\section{Tkatchenko--Scheffler volume scaling: what happens when a hydrogenic atom is squeezed?}

The Tkatchenko--Scheffler (TS) rule corrects free-atom dispersion data with one number, the Hirshfeld ratio $v$ of $\langle r^3\rangle$ in the actual system to $\langle r^3\rangle$ in the free atom. Here the free reference is H throughout, and Li$^{2+}$ and Be$^{3+}$ are treated as squeezed H atoms. Each has one electron and is isolated, so its Hirshfeld weight is 1.

\textbf{Conventions.} Atomic units; nonrelativistic electron of mass $m$ (in units of $m_e$); fixed point nucleus of charge $Z$; ground states; large separation. $C_6$ is the coefficient of the dispersion energy $-C_6/R^6$ alone. The Coulomb and induction energies of the ions are separate terms.

\subsection{The rule}

Give each atom a single pole, $\alpha(iu)=\alpha/(1+u^2/\omega^2)$. The Casimir--Polder integral then yields
\begin{equation}
C_6^{AB}=\frac{3}{\pi}\int_0^\infty \alpha_A(iu)\,\alpha_B(iu)\,du
=\frac{3}{2}\,\alpha_A\alpha_B\,\frac{\omega_A\omega_B}{\omega_A+\omega_B},
\label{eq:cp}
\end{equation}
and $C_6=\frac34\alpha^2\omega$ for two equal atoms. TS takes $\alpha\propto v$ at fixed $\omega$, so that
\begin{equation}
\alpha=v\,\alpha_{\rm H},\qquad C_6=v^2C_6^{\rm H},\qquad R_{\rm vdW}=v^{1/3}R_{\rm vdW}^{\rm H}.
\label{eq:ts}
\end{equation}
The last relation treats the radius as the cube root of a volume.

\subsection{Question}

Make one change at a time:
\begin{itemize}
\item[(a)] H$\cdots$H becomes Li$^{2+}\cdots$Li$^{2+}$.
\item[(b)] Li$^{2+}\cdots$Li$^{2+}$ becomes Be$^{3+}\cdots$Be$^{3+}$.
\item[(c)] In H$\cdots$H, one atom becomes Li$^{2+}$.
\item[(d)] In H$\cdots$H, both electrons receive an assumed model mass $m=2$, with $Z=1$.
\end{itemize}
Does $C_6$ rise or fall, and does TS predict too much or too little?

\subsection{Reasoning first}

All four changes pull the electron inwards and bind it more tightly. The cloud becomes harder to polarize, so $C_6$ falls each time. The sign of the TS error depends on two things the rule may get wrong: $\alpha$ and the pole frequency.

\textbf{(a) and (b).} Raising $Z$ shrinks lengths as $1/Z$ and raises excitation energies as $Z^2$. Polarizability goes as dipole squared over energy, hence as $Z^{-4}$, whereas $v$ goes as $Z^{-3}$. Relative to H, TS therefore makes $\alpha$ too large by a factor $Z$ and $\omega$ too small by $Z^2$. In $\alpha^2\omega$ the two errors cancel: TS gets $C_6$ right.

\textbf{(c)} Now the error in $\alpha$ enters once, as a factor 3. The frequency factor $2\omega_A\omega_B/(\omega_A+\omega_B)$ is held down by the softer atom, H, and rises by less than a factor 2. It cannot compensate, so TS predicts too much, by a factor between $3/2$ and 3.

\textbf{(d)} A heavier electron shrinks lengths as $1/m$ and raises energies as $m$. Dipole squared over energy goes as $m^{-3}$, exactly like $v$. Linear $\alpha$ scaling now holds, but TS misses the rise of $\omega$, so it predicts too little, by a factor $m$.

\subsection{Then the calculation}

Measure lengths in $1/(mZ)$ and energies in $mZ^2$. The one-electron Hamiltonian becomes that of H, so
\begin{equation}
\alpha(iu)=\frac{1}{m^3Z^4}\,\alpha_{\rm H}\!\left(\frac{iu}{mZ^2}\right),\qquad v=\frac{1}{m^3Z^3}.
\label{eq:scale}
\end{equation}
Inserting this in the integral of \eqref{eq:cp} for equal partners gives, without the single-pole assumption,
\begin{equation}
\frac{C_6}{C_6^{\rm H}}=\frac{1}{m^5Z^6}.
\label{eq:c6}
\end{equation}
At $m=1$ this means $\alpha\propto v^{4/3}$, $\omega\propto v^{-2/3}$ and $C_6\propto v^2$.

For (c), use the single-pole form with $\omega\propto Z^2$:
\begin{equation}
\frac{C_6^{{\rm H}Z}}{C_6^{\rm H}}=\frac{2}{Z^2(1+Z^2)},\qquad
\left.\frac{C_6^{{\rm H}Z}}{C_6^{\rm H}}\right|_{\rm TS}=v=\frac{1}{Z^3}.
\label{eq:mixed}
\end{equation}
TS is too large by $(1+Z^2)/(2Z)$, which exceeds 1 for every $Z\neq1$ because $(Z-1)^2>0$.

The table lists the factors by which each quantity \emph{falls}. ``Scaled'' means \eqref{eq:scale} and \eqref{eq:c6}, or \eqref{eq:mixed} for $C_6$ in (c); $\alpha$ refers to a changed atom. The last column is the TS value of the new $C_6$ divided by the scaled one, both starting from the same old $C_6$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $\alpha$, scaled & $\alpha$, TS & $C_6$, scaled & $C_6$, TS & TS/scaled \\
\hline
(a) & 81 & 27 & 729 & 729 & 1.00 \\
(b) & 3.16 & 2.37 & 5.62 & 5.62 & 1.00 \\
(c) & 81 & 27 & 45 & 27 & 1.67 \\
(d) & 8 & 8 & 32 & 64 & 0.500 \\
\hline
\end{tabular}
\end{center}

\subsection{What to take away}

A correct $C_6$ does not certify a correct $\alpha$: in (a) the first is right while the second is too large by a factor 3. The hidden error surfaces in the mixed pair (c).

Nor does $v$ alone fix $C_6$. The choices $(Z,m)=(1,2)$ and $(2,1)$ have the same $v$, yet by \eqref{eq:c6} their $C_6$ values differ by a factor 2. The $v^2$ law holds when $\alpha^2\omega\propto v^2$. Fixed $\omega$ with linear $\alpha$ is one way to satisfy this; changing the nuclear charge is another.

The ratio of the TS value to the scaled value is plotted against a factor $s$ that raises either the nuclear charge ($Z=s$, $m=1$) or the electron mass ($m=s$, $Z=1$), so that a changed atom has $v=1/s^3$ on every curve. When the charge is raised, $C_6$ of the equal pair stays exactly right while the error in $\alpha$ grows in proportion to $s$, and part of that error shows up in the mixed pair with H. When the mass is raised instead, the same $v$ gives too small a $C_6$ for the equal pair.

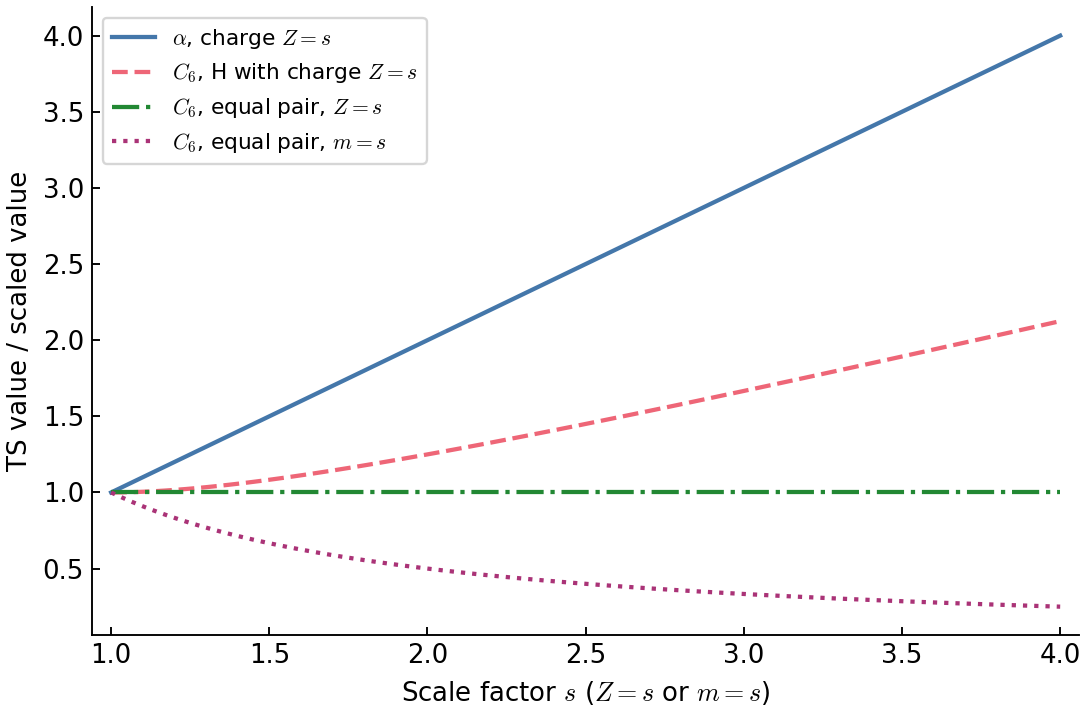

